\section*{Appendix: Field's throwing-power index of the Haring--Blum cell}

A Haring--Blum cell divides one current between two equal cathodes that stand at different distances from a common anode. This appendix derives the ratio of the two cathode currents for a constant polarization resistance and converts it into the ratio of the deposited masses. It then shows that Field's index of throwing power is independent of the ratio of the two distances when the shorter distance is held fixed.

\subsection*{1. Geometry, conventions and premises}

The cell is a straight trough with insulating walls and a constant cross-section of area $A$. A plane anode, perpendicular to the axis, divides it into two compartments labelled $k=1,2$. Compartment $k$ is closed by a plane cathode parallel to the anode at the distance $L_k$. Each of the three electrodes spans the whole cross-section, and each cathode takes current on the face turned towards the anode. Cathode 1 is the nearer one, and the distance ratio $P$ is defined by
\begin{equation}
L_2=P\,L_1,\qquad P>1 .
\label{eq:hb-P}
\end{equation}

In each compartment the coordinate $x$ measures the distance from the anode, so that $0\le x\le L_k$. The unit normal $\mathbf n$ on the boundary of a compartment points out of the electrolyte, and $\partial_n$ is the derivative along it. The electric potential in the electrolyte is $\phi$ and the current density is $\mathbf i$. On a cathode we write $j=\mathbf i\cdot\mathbf n$, which is positive when metal is deposited. The cathodic overpotential is also counted positive for deposition:
\begin{equation}
\eta=E_{\mathrm{eq}}-(\phi_{\mathrm c}-\phi).
\label{eq:hb-eta}
\end{equation}
Here $\phi_{\mathrm c}$ is the potential of the cathode metal, $\phi$ is taken in the electrolyte just outside the double layer, and $E_{\mathrm{eq}}$ is the equilibrium value of $\phi_{\mathrm c}-\phi$.

The derivation rests on five premises.
\begin{enumerate}
\item[(i)] The current is steady. The electrolyte has uniform composition and temperature and obeys Ohm's law, $\mathbf i=-\kappa\nabla\phi$, with the same constant conductivity $\kappa>0$ in both compartments.
\item[(ii)] The anode is a thin open sheet. It is treated as a plane on which the electrolyte potential has one uniform value $\phi_{\mathrm a}$, the same on both sides.
\item[(iii)] The cathodes and the lead that joins them have no resistance, so that both cathodes are at one potential $\phi_{\mathrm c}$. They have the same $E_{\mathrm{eq}}$.
\item[(iv)] Over the range of current densities present in the cell, both cathodes obey one linear polarization law,
\begin{equation}
\eta=\eta_0+r\,j ,
\label{eq:hb-law}
\end{equation}
with constants $\eta_0$ and $r\ge0$. The polarization resistance $r=\mathrm d\eta/\mathrm dj$ refers to unit area and has the dimension of resistance times area. The offset $\eta_0$ admits a straight line that does not pass through the origin.
\item[(v)] A constant total current $I>0$ flows for a time $t$. The current efficiency $\varepsilon$, the fraction of the cathode current that deposits metal, is the same on both cathodes, with $0<\varepsilon\le1$. The distances $L_k$ are treated as constant during deposition.
\end{enumerate}

\subsection*{2. The potential in the electrolyte}

In a steady state, conservation of charge requires $\nabla\cdot\mathbf i=0$. With the constant conductivity of premise (i), this is Laplace's equation for $\phi$. No current crosses an insulating wall, so $\partial_n\phi=0$ there. On a cathode, Eqs.~\eqref{eq:hb-eta} and \eqref{eq:hb-law} together give
\begin{equation}
\phi=\phi_{\mathrm c}-E_{\mathrm{eq}}+\eta_0+r\,j,
\qquad j=-\kappa\,\partial_n\phi .
\label{eq:hb-cathode}
\end{equation}
By premises (iii) and (iv), the first three terms on the right of the expression for $\phi$ are the same for both cathodes. One shift of the potential therefore removes them in both compartments. We define
\begin{equation}
u=\phi-(\phi_{\mathrm c}-E_{\mathrm{eq}}+\eta_0),
\qquad
U=\phi_{\mathrm a}-(\phi_{\mathrm c}-E_{\mathrm{eq}}+\eta_0).
\label{eq:hb-shift}
\end{equation}
By premise (ii), the driving voltage $U$ is common to the two compartments. In each of them $u$ solves the boundary-value problem
\begin{equation}
\begin{aligned}
\nabla^2u&=0 &&\text{in the electrolyte},\\
u&=U &&\text{at } x=0,\\
\partial_n u&=0 &&\text{on the walls},\\
u+\kappa r\,\partial_n u&=0 &&\text{at } x=L_k .
\end{aligned}
\label{eq:hb-bvp}
\end{equation}

This problem has at most one solution. To prove it, let $v$ be the difference of two solutions. Then $v$ is harmonic, vanishes on the anode, has zero normal derivative on the walls, and satisfies $v=-\kappa r\,\partial_n v$ on the cathode. Green's first identity for the volume $\Omega_k$ of the compartment gives
\begin{equation}
\int_{\Omega_k}|\nabla v|^2\,\mathrm dV
=\oint_{\partial\Omega_k}v\,\partial_n v\,\mathrm dS
=-\kappa r\int_{x=L_k}(\partial_n v)^2\,\mathrm dS ,
\label{eq:hb-green}
\end{equation}
because the anode and the walls contribute nothing to the surface integral. The left side is non-negative and the right side is non-positive, so both are zero. Hence $\nabla v=0$ and $v$ is constant. Since $v$ vanishes on the anode, it vanishes throughout the compartment.

It is therefore enough to exhibit one solution. The function $u=a+bx$, with constants $a$ and $b$, is harmonic. It meets the wall condition because the walls are parallel to the axis. The anode condition gives $a=U$. On the cathode $\partial_n=\partial/\partial x$, and the last line of Eq.~\eqref{eq:hb-bvp} becomes $U+bL_k+\kappa r\,b=0$. Solving for $b$ gives the potential in compartment $k$,
\begin{equation}
u_k(x)=U\left(1-\frac{x}{L_k+\kappa r}\right).
\label{eq:hb-u}
\end{equation}
The current density follows from Ohm's law:
\begin{equation}
j_k=-\kappa\,\frac{\mathrm du_k}{\mathrm dx}
=\frac{\kappa\,U}{L_k+\kappa r}.
\label{eq:hb-j}
\end{equation}
It is uniform over each cathode. Polarization enters Eq.~\eqref{eq:hb-j} as an additional length $\kappa r$ of electrolyte, which is the same in both compartments.

\subsection*{3. The division of the current}

Equation~\eqref{eq:hb-j}, written for both compartments, is the voltage balance
\begin{equation}
U=j_1\left(\frac{L_1}{\kappa}+r\right)
=j_2\left(\frac{PL_1}{\kappa}+r\right).
\label{eq:hb-balance}
\end{equation}
On each side the first term is the ohmic drop in the electrolyte, and the second is the part of the overpotential that grows with the current. We define the Wagner number with the near distance as its length,
\begin{equation}
\mathrm{Wa}=\frac{\kappa r}{L_1}.
\label{eq:hb-Wa}
\end{equation}
It is the polarization resistance $r/A$ of one cathode divided by the electrolyte resistance $L_1/(\kappa A)$ of the near compartment, and it is dimensionless. Multiplication of Eq.~\eqref{eq:hb-balance} by $\kappa/L_1$ gives $j_1(1+\mathrm{Wa})=j_2(P+\mathrm{Wa})$. The cathodes have equal areas, so the ratio of their currents is
\begin{equation}
M\equiv\frac{j_1}{j_2}=\frac{P+\mathrm{Wa}}{1+\mathrm{Wa}} .
\label{eq:hb-M}
\end{equation}
The voltage $U$ has cancelled, and with it $\eta_0$ and $E_{\mathrm{eq}}$. Within the range of premise (iv), the ratio is thus independent of the total current.

The total current fixes the two current densities separately. From $I=A(j_1+j_2)$ and $j_1=Mj_2$ we have $j_2=I/[A(1+M)]$, and Eq.~\eqref{eq:hb-M} then gives
\begin{equation}
j_1=\frac IA\,\frac{P+\mathrm{Wa}}{P+1+2\,\mathrm{Wa}},
\qquad
j_2=\frac IA\,\frac{1+\mathrm{Wa}}{P+1+2\,\mathrm{Wa}} .
\label{eq:hb-j12}
\end{equation}
Both are positive, so metal is deposited on both cathodes.

Subtracting unity from Eq.~\eqref{eq:hb-M} yields the relation on which the result depends:
\begin{equation}
M-1=\frac{P-1}{1+\mathrm{Wa}} .
\label{eq:hb-excess}
\end{equation}
The excess of the current ratio over unity is proportional to the excess of the distance ratio over unity, and the factor of proportionality does not contain $P$. Since $\mathrm{Wa}\ge0$, it follows that $1<M\le P$. For $r=0$ we have $M=P$, the primary distribution, in which the currents are inversely proportional to the distances. As $\mathrm{Wa}$ increases, $M$ falls monotonically, and it tends to unity for $\mathrm{Wa}\to\infty$.

\subsection*{4. The deposited masses and Field's index}

Let the deposition of one atom of mass $m_{\mathrm{at}}$ take $z$ electrons, and let $e$ be the elementary charge. The charge that reaches cathode $k$ is $Aj_kt$, and the fraction $\varepsilon$ of it deposits metal. Faraday's law gives the deposited mass
\begin{equation}
m_k=\frac{\varepsilon\,m_{\mathrm{at}}\,A\,j_k\,t}{z\,e}.
\label{eq:hb-mass}
\end{equation}
By premise (v), every factor other than $j_k$ is common to the two cathodes. The metal ratio $M_{\mathrm m}=m_1/m_2$ therefore equals the current ratio $M$.

Field's index of throwing power, in per cent, is defined in terms of the metal ratio by
\begin{equation}
T=100\,\frac{P-M_{\mathrm m}}{P+M_{\mathrm m}-2}.
\label{eq:hb-Field}
\end{equation}
This definition assigns the value 0 to the primary distribution, $M_{\mathrm m}=P$, and the value 100 to equal deposits, $M_{\mathrm m}=1$.

We now put $M_{\mathrm m}=M$ and express the numerator and the denominator through Eq.~\eqref{eq:hb-excess}. The numerator is
\begin{equation}
P-M=(P-1)-(M-1)
=(P-1)\,\frac{\mathrm{Wa}}{1+\mathrm{Wa}},
\label{eq:hb-num}
\end{equation}
and the denominator is
\begin{equation}
P+M-2=(P-1)+(M-1)
=(P-1)\,\frac{2+\mathrm{Wa}}{1+\mathrm{Wa}} .
\label{eq:hb-den}
\end{equation}
Both contain the factor $(P-1)/(1+\mathrm{Wa})$, which is positive for $P>1$ and can be cancelled. The result is
\begin{equation}
\boxed{\;T=100\,\frac{\mathrm{Wa}}{2+\mathrm{Wa}}
=100\,\frac{\kappa r}{2L_1+\kappa r}\;}
\qquad\text{for every } P>1 .
\label{eq:hb-result}
\end{equation}
Under premises (i)--(v), moving the far cathode while $L_1$ stays fixed changes the metal ratio and leaves Field's index unchanged. At $P=1$ the numerator and the denominator both vanish, and the index is undefined.

The derivative $\mathrm dT/\mathrm d\mathrm{Wa}=200/(2+\mathrm{Wa})^2$ is positive. The index therefore rises monotonically from 0 at $\mathrm{Wa}=0$, passes through 50 at $\mathrm{Wa}=2$, and tends to 100 for $\mathrm{Wa}\to\infty$. Equation~\eqref{eq:hb-result} can consequently be inverted:
\begin{equation}
\mathrm{Wa}=\frac{2T}{100-T},
\qquad
r=\frac{L_1}{\kappa}\,\frac{2T}{100-T}.
\label{eq:hb-inverse}
\end{equation}
One pair of masses, obtained at any $P>1$, thus determines the polarization resistance if $\kappa$ and $L_1$ are known.

The cancellation is a property of the way the index is defined. Introduce the reduced ratio
\begin{equation}
q=\frac{M-1}{P-1}=\frac{1}{1+\mathrm{Wa}},
\qquad 0<q\le1 .
\label{eq:hb-q}
\end{equation}
Since $M=1+q(P-1)$, any index built from $P$ and $M$ can be rewritten as a function of $P$ and $q$. Holding $\mathrm{Wa}$ fixed is the same as holding $q$ fixed. An index is therefore independent of $P$ at every Wagner number precisely when it reduces to a function of $q$ alone. Field's index has this form, $T=100(1-q)/(1+q)$. The relative reduction of the ratio below its primary value does not, for Eq.~\eqref{eq:hb-num} gives
\begin{equation}
H\equiv100\,\frac{P-M}{P}
=100\left(1-\frac1P\right)\frac{\mathrm{Wa}}{1+\mathrm{Wa}},
\label{eq:hb-H}
\end{equation}
which increases with $P$ for any $\mathrm{Wa}>0$.

\subsection*{5. The conditions of the result}

\paragraph{Fixed near distance.}
Equation~\eqref{eq:hb-result} contains $L_1$, so the independence of $P$ is a statement about cells with the same near distance. Suppose instead that the cathodes stay a distance $D=L_1+L_2$ apart and that $P$ is changed by moving the anode. Then $L_1=D/(1+P)$ and $\mathrm{Wa}=(1+P)\,\omega$, where $\omega=\kappa r/D$. Substitution in Eq.~\eqref{eq:hb-result} gives
\begin{equation}
T=100\,\frac{(1+P)\,\omega}{2+(1+P)\,\omega},
\qquad
\left(\frac{\partial T}{\partial P}\right)_{\!D}
=\frac{200\,\omega}{[\,2+(1+P)\,\omega\,]^2}.
\label{eq:hb-fixedD}
\end{equation}
For $r>0$ the index then increases with $P$, because the near distance shrinks.

\paragraph{The anode.}
Replace premise (ii) by a solid equipotential plate whose two faces obey one linear polarization law with slope $r_{\mathrm a}\ge0$. The anode condition in Eq.~\eqref{eq:hb-bvp} becomes $u=U-r_{\mathrm a}j_k$, where $U$ is again a constant common to both compartments. The anode then adds a non-positive term to the right side of Eq.~\eqref{eq:hb-green}, so the solution remains unique. For $u=a+bx$ and $j_k=-\kappa b$, the two electrode conditions read $a-\kappa r_{\mathrm a}b=U$ and $a+b(L_k+\kappa r)=0$. Eliminating $a$ gives
\begin{equation}
j_k=\frac{\kappa\,U}{L_k+\kappa\,(r+r_{\mathrm a})}.
\label{eq:hb-plate}
\end{equation}
This is Eq.~\eqref{eq:hb-j} with $r+r_{\mathrm a}$ in place of $r$. The index stays independent of $P$, and Eq.~\eqref{eq:hb-inverse} now returns the sum of the two polarization resistances.

\paragraph{Constant polarization resistance.}
Replace premise (iv) by a law $\eta(j)$ that is continuous and strictly increasing for $j>0$ and is the same on both cathodes. For uniform, positive current densities the voltage balance is
\begin{equation}
\eta(j_1)+\frac{j_1L_1}{\kappa}
=\eta(j_2)+\frac{j_2PL_1}{\kappa}.
\label{eq:hb-general}
\end{equation}
If $j_2$ were at least as large as $j_1$, the right side would exceed the left; hence $j_2<j_1$. We may therefore define the slope of the chord between the two working points, and a Wagner number formed with it:
\begin{equation}
\bar r=\frac{\eta(j_1)-\eta(j_2)}{j_1-j_2},
\qquad
\overline{\mathrm{Wa}}=\frac{\kappa\bar r}{L_1}.
\label{eq:hb-chord}
\end{equation}
Equation~\eqref{eq:hb-general} becomes $j_1(1+\overline{\mathrm{Wa}})=j_2(P+\overline{\mathrm{Wa}})$. The algebra leading from Eq.~\eqref{eq:hb-M} to Eq.~\eqref{eq:hb-result} applies unchanged and gives $T=100\,\overline{\mathrm{Wa}}/(2+\overline{\mathrm{Wa}})$.

Now hold $L_1$ and $j_1$ fixed and vary $P$. Solving Eq.~\eqref{eq:hb-general} for the distance ratio gives
\begin{equation}
P=\frac{1}{j_2}\left\{j_1+\frac{\kappa}{L_1}\,
\bigl[\eta(j_1)-\eta(j_2)\bigr]\right\}.
\label{eq:hb-Pj}
\end{equation}
The right side decreases continuously and strictly from infinity to unity as $j_2$ rises from zero to $j_1$. As $P$ runs through all values above unity, $j_2$ therefore runs through the whole interval $0<j_2<j_1$. Because $T$ is strictly increasing in $\overline{\mathrm{Wa}}$, a constant index requires a constant $\bar r$, that is, $\eta(j_2)=\eta(j_1)-\bar r\,(j_1-j_2)$ throughout this interval. At fixed $L_1$ and $j_1$, a linear polarization law is thus necessary as well as sufficient for the index to be independent of $P$.

\paragraph{Equal current efficiencies.}
Let the two cathodes have constant efficiencies in the ratio $\rho=\varepsilon_1/\varepsilon_2>0$, with the other premises unchanged. Equation~\eqref{eq:hb-mass} then gives $M_{\mathrm m}=\rho M$. Inserting this in Eq.~\eqref{eq:hb-Field} and multiplying the numerator and the denominator by $1+\mathrm{Wa}$ yields
\begin{equation}
T=100\,\frac{P\,(1+\mathrm{Wa})-\rho\,(P+\mathrm{Wa})}
{(P-2)(1+\mathrm{Wa})+\rho\,(P+\mathrm{Wa})},
\label{eq:hb-rho}
\end{equation}
wherever the denominator is not zero. For $\rho\ne1$ this expression tends to $-100$ as $P\to1$. As $P\to\infty$ it tends to $100\,(1+\mathrm{Wa}-\rho)/(1+\mathrm{Wa}+\rho)$, which is greater than $-100$. The two limits differ, so an index independent of $P$ requires $\rho=1$.

\subsection*{6. Numerical illustration: a model Watts nickel bath}

Consider a model of a Watts nickel bath that obeys premises (i)--(v). We assume a conductivity $\kappa=0.06\ \mathrm{S\,cm^{-1}}$, a polarization resistance $r=5\ \Omega\,\mathrm{cm^2}$ and a current efficiency $\varepsilon=0.95$. The linear law is assumed to hold at all the current densities that occur below. These are parameters of the model, and the results are those of the model. The deposition reaction is $\mathrm{Ni^{2+}}+2e^-\to\mathrm{Ni}$, so that $z=2$, and the atomic mass is taken as $m_{\mathrm{at}}=58.69$~amu.

The cell has $L_1=2$~cm and $P=5$, which puts the far cathode at $L_2=10$~cm. Its cross-section is $A=25\ \mathrm{cm^2}$, and a current $I=0.5$~A flows for $t=1800$~s. The additional length due to polarization is $\kappa r=0.300$~cm. Equations~\eqref{eq:hb-Wa} and \eqref{eq:hb-M} give
\begin{equation}
\mathrm{Wa}=0.150,
\qquad
M=4.478.
\label{eq:hb-numM}
\end{equation}

By Eq.~\eqref{eq:hb-j12}, the current densities are $j_1=16.35\ \mathrm{mA\,cm^{-2}}$ and $j_2=3.65\ \mathrm{mA\,cm^{-2}}$. In the near compartment the ohmic drop is 545.0~mV and $rj_1=81.7$~mV. In the far compartment the ohmic drop is 608.5~mV and $rj_2=18.3$~mV. Each pair adds up, within rounding, to the same driving voltage $U=626.7$~mV, as Eq.~\eqref{eq:hb-balance} requires.

Equation~\eqref{eq:hb-mass} gives the nickel masses $m_1=212.6$~mg and $m_2=47.47$~mg. Field's index, evaluated from their ratio by the definition \eqref{eq:hb-Field}, is
\begin{equation}
T=100\times\frac{0.5217}{7.4783}=6.98.
\label{eq:hb-numT}
\end{equation}
Equation~\eqref{eq:hb-result}, which uses the Wagner number alone, gives the same value, $100\,\mathrm{Wa}/(2+\mathrm{Wa})=6.98$.

The table compares this cell with two others in which the far cathode has been moved, while the bath and $L_1$ are unchanged. In each row $M$ is computed from Eq.~\eqref{eq:hb-M}, $H$ from Eq.~\eqref{eq:hb-H}, and $T$ from the definition \eqref{eq:hb-Field}.

\begin{center}
\begin{tabular}{cccccc}
\hline
$P$ & $M$ & $P-M$ & $P+M-2$ & $H$ (\%) & $T$ (\%)\\
\hline
2 & 1.870 & 0.1304 & 1.8696 & 6.52 & 6.98\\
5 & 4.478 & 0.5217 & 7.4783 & 10.43 & 6.98\\
10 & 8.826 & 1.1739 & 16.8261 & 11.74 & 6.98\\
\hline
\end{tabular}
\end{center}

The metal ratio and the index $H$ both increase with the distance ratio, whereas Field's index of the model bath is 6.98\,\% in all three cells.

Field's index stays on a horizontal line when it is plotted against $P$ for the model bath at fixed $L_1=2$~cm, whereas $H$ rises from zero near $P=1$ towards the limit $100\,\mathrm{Wa}/(1+\mathrm{Wa})=13.0$\,\%. The third curve is Eq.~\eqref{eq:hb-fixedD} for the same bath, with the cathodes held $D=12$~cm apart and the anode moved. Field's index then increases with $P$ and crosses the horizontal line at $P=5$, where the two cells coincide.

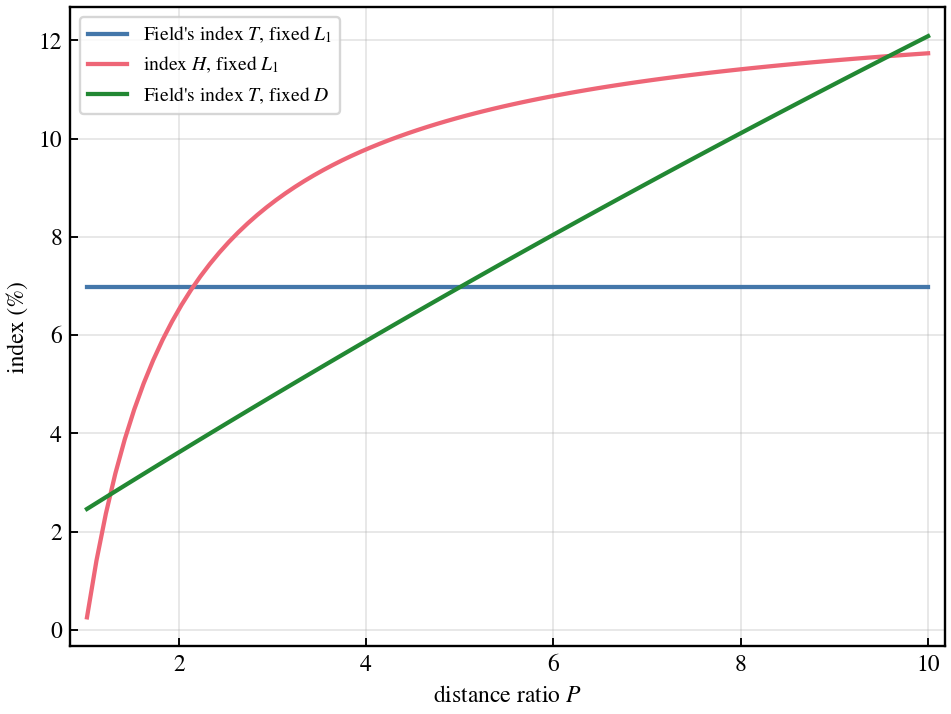

